UPTAKE LAW FOR INFILTRATION WITH SITE DEPLETION
Trimethylaluminium (TMA) binding to carbonyl sites in PMMA

1. Premises and conventions

Depth x runs from the exposed surface x = 0 into the film. All concentrations are numbers per volume.

C(x,t): free TMA in the film.
P(x,t): carbonyl sites still unoccupied.
M(t): bound TMA per surface area. Free TMA is not counted in M.

(a) One-dimensional diffusion with constant coefficient D.
(b) Irreversible binding, one TMA per site, at the rate k C P per volume, with constant k.
(c) At t = 0 the film holds no TMA, and P = P₀ everywhere.
(d) For t > 0 the surface concentration is fixed: C(0,t) = Cₛ.
(e) Thick film: the region is treated as x ≥ 0, with C → 0 and the accumulated exposure (section 2) → 0 as x → ∞.
(f) Quasi-steady diffusion: in the balance ∂C/∂t = D ∂²C/∂x² − k C P the left side is dropped.

The equations are then

D ∂²C/∂x² = k C P   (1)
∂P/∂t = −k C P   (2)

2. From two equations to one

Define the accumulated exposure at depth x:

Γ(x,t) = ∫₀ᵗ C(x,t′) dt′

Equation (2) reads ∂(ln P)/∂t = −k C. Integration from 0 to t with P(x,0) = P₀ gives

P = P₀ exp(−kΓ)   (3)

Equations (1) and (2) together give D ∂²C/∂x² = −∂P/∂t. Both sides can be integrated over time, since D is constant:

D ∂²Γ/∂x² = P₀ − P = P₀ [1 − exp(−kΓ)]   (4)

Time now enters through the boundary value alone: Γ(0,t) = Cₛt, because Cₛ is constant. At the far end Γ → 0.

3. First integral

Slope at infinity. C ≥ 0 implies Γ ≥ 0, so the right side of (4) is nonnegative and ∂Γ/∂x does not decrease with x. It therefore has a limit as x → ∞. A nonzero limit would make Γ unbounded, against Γ → 0. Hence ∂Γ/∂x → 0, and ∂Γ/∂x ≤ 0 at every depth.

Multiply (4) by ∂Γ/∂x and integrate from x to ∞.

Left: ∫ D (∂²Γ/∂x²)(∂Γ/∂x) dx = −(D/2)(∂Γ/∂x)²
Right: −P₀ ∫₀^Γ [1 − exp(−ku)] du = −P₀ {Γ − [1 − exp(−kΓ)]/k}

Therefore

(D/2)(∂Γ/∂x)² = P₀ {Γ − [1 − exp(−kΓ)]/k}   (5)

4. Uptake law

Each bound TMA has consumed one site. With (4),

M = ∫₀^∞ (P₀ − P) dx = D ∫₀^∞ (∂²Γ/∂x²) dx = −D (∂Γ/∂x) at x = 0

The contribution from infinity vanishes by section 3. Take the negative root of (5) at x = 0, where Γ = Cₛt:

M(t) = √( 2 D P₀ { Cₛt − [1 − exp(−kCₛt)]/k } )   (6)

5. Scaled form, profile and check

Define

λ = √(D/(kP₀)), g = kΓ, τ = kCₛt
F(g) = g − 1 + exp(−g), S(g) = √(2F(g))

Then (5) and (6) become

∂g/∂x = −S(g)/λ, M = P₀ λ S(τ)   (7)

Separating variables gives the depth at which the scaled exposure has fallen to g:

x = λ ∫_g^τ du/S(u)   (8)

For small u, S(u) ≈ u, so the integral diverges as g → 0. The exposure thus vanishes at infinite depth, as required.

The free concentration follows by differentiating (8) with respect to τ at fixed x:

0 = 1/S(τ) − [1/S(g)] ∂g/∂τ

Since C = ∂Γ/∂t = Cₛ ∂g/∂τ,

C = Cₛ S(g)/S(τ)   (9)

At the surface g = τ and C = Cₛ.

Check against (1). By (7), λ ∂/∂x acts on a function of g as −S d/dg. Also S dS/dg = dF/dg = 1 − exp(−g). Hence

λ² ∂²C/∂x² = [Cₛ/S(τ)] S d/dg[1 − exp(−g)] = C exp(−g) = C P/P₀

Multiplication by kP₀ = D/λ² returns equation (1).

6. Early and late uptake

Early, τ ≪ 1. Expansion gives F(τ) = τ²/2 − τ³/6 + …, so S(τ) → τ and

M → P₀ λ τ = Cₛ t √(D k P₀)   (10)

Uptake is linear in t. The sites are still nearly all free, and (9) reduces to C = Cₛ exp(−x/λ), a steady profile with a steady flux.

Late, τ ≫ 1. Here F(τ)/τ → 1, so

M → √(2 D P₀ Cₛ t)   (11)

The rate constant has dropped out of the leading term.

Why this is a front law: by (8), the distance between two fixed levels g₁ < g₂ is λ ∫ du/S(u) taken from g₁ to g₂. It does not depend on τ once τ > g₂. The transition zone keeps its shape while each level moves inward with dx/dτ = λ/S(τ) → λ/√(2τ). The leading front depth is therefore λ√(2τ) = √(2DCₛt/P₀), and P₀ times this depth is (11).

Both limits are upper bounds. For τ > 0, exp(−τ) < 1 − τ + τ²/2 gives F < τ²/2, and exp(−τ) < 1 gives F < τ. So M lies below (10) and below (11).

Crossover: the two limiting laws are equal when τ = √(2τ), that is, τ = 2 or

t× = 2/(kCₛ)   (12)

7. Consistency of the quasi-steady premise

Integrated over depth and time, the full balance says that the TMA which has entered equals free plus bound. Dropping ∂C/∂t drops the free amount N from this sum. The solution itself supplies N. With (9) and dx = −λ dg/S(g),

N = ∫₀^∞ C dx = λ ∫₀^τ [Cₛ/S(τ)] dg = λ Cₛ τ/S(τ)

Division by M from (7) gives

N/M = (Cₛ/P₀) τ/[2F(τ)]   (13)

Early, N/M → 1/(kP₀t). Late, N/M → Cₛ/(2P₀). Consistency requires N/M ≪ 1, hence t ≫ 1/(kP₀) in the early regime and Cₛ ≪ 2P₀ in the late one.

8. Numerical illustration: model PMMA film in TMA

The film is a model with these assumed parameters:

D = 10⁻¹⁰ cm²/s
k = 10⁻²¹ cm³/s
P₀ = 7 × 10²¹ cm⁻³
Cₛ = 10²⁰ cm⁻³

The film is 500 nm thick and is exposed for t = 100 s.

Scales:
λ = √(D/(kP₀)) = 37.8 nm
τ = kCₛt = 10
t× = 2/(kCₛ) = 20 s

The exposure is longer than the crossover time.

How does the uptake pass from the linear law to the front law as the exposure lengthens? The bound amount M from (6) is plotted against t on logarithmic axes together with the limits (10) and (11), with D, k, P₀ and Cₛ fixed at the values above. M follows the linear law at short times and approaches the front law at long times; its relative shortfall from the lower of the two limits is largest at t×, where they cross.

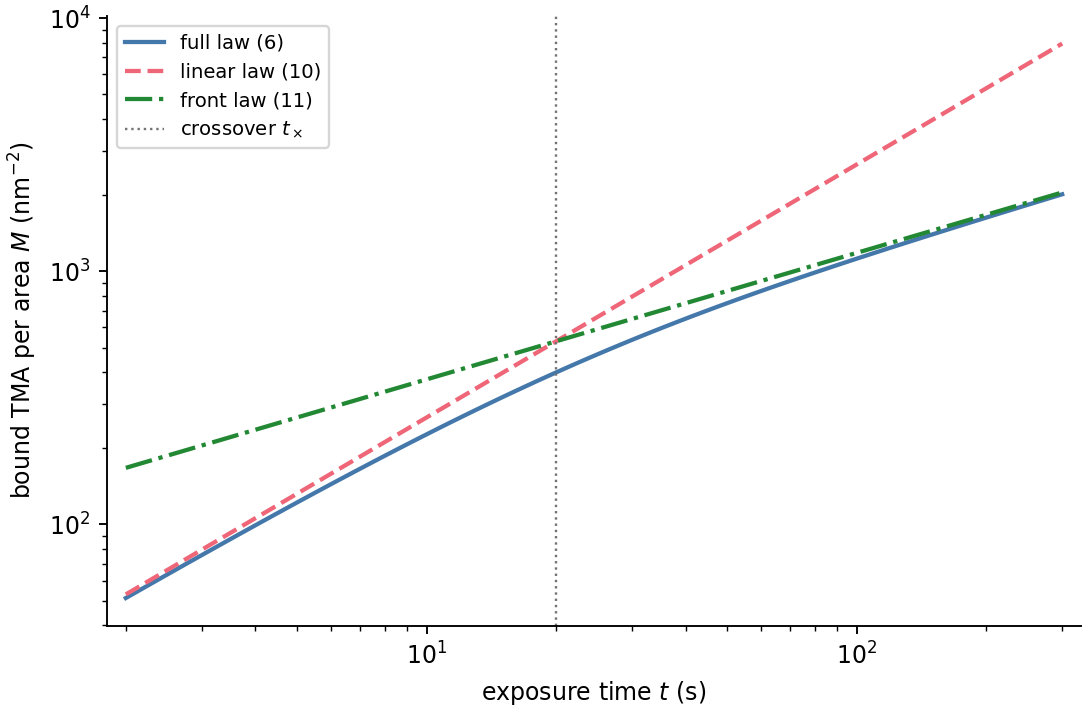

Bound amount from (6):
M = 1120 nm⁻²

Limiting laws at the same time:
linear law (10): 2650 nm⁻²
front law (11): 1180 nm⁻²

Both exceed M, as section 6 requires. The equivalent depth of fully occupied sites is M/P₀ = 160 nm.

Mass gain: with a TMA mass of 72.09 amu, and the whole molecule retained on binding, the bound mass per area is 13.4 µg/cm².

Quasi-steady check: (13) gives N/M = 0.79 percent.

Thick-film check: take the depth x₁ at which 1 percent of the sites are occupied. By (3) the scaled exposure there is g₁ = −ln(1 − θ), where θ is the occupied fraction. Equation (8) gives x₁ = 319 nm, which lies inside the film. Integrating (4) from x₁ to ∞ puts a bound amount P₀λS(g₁) beyond x₁, a fraction S(g₁)/S(τ) = 0.24 percent of M. The half-space solution places still less beyond the base of the film.

For this model film the exposure binds 1120 TMA molecules per nm² of surface.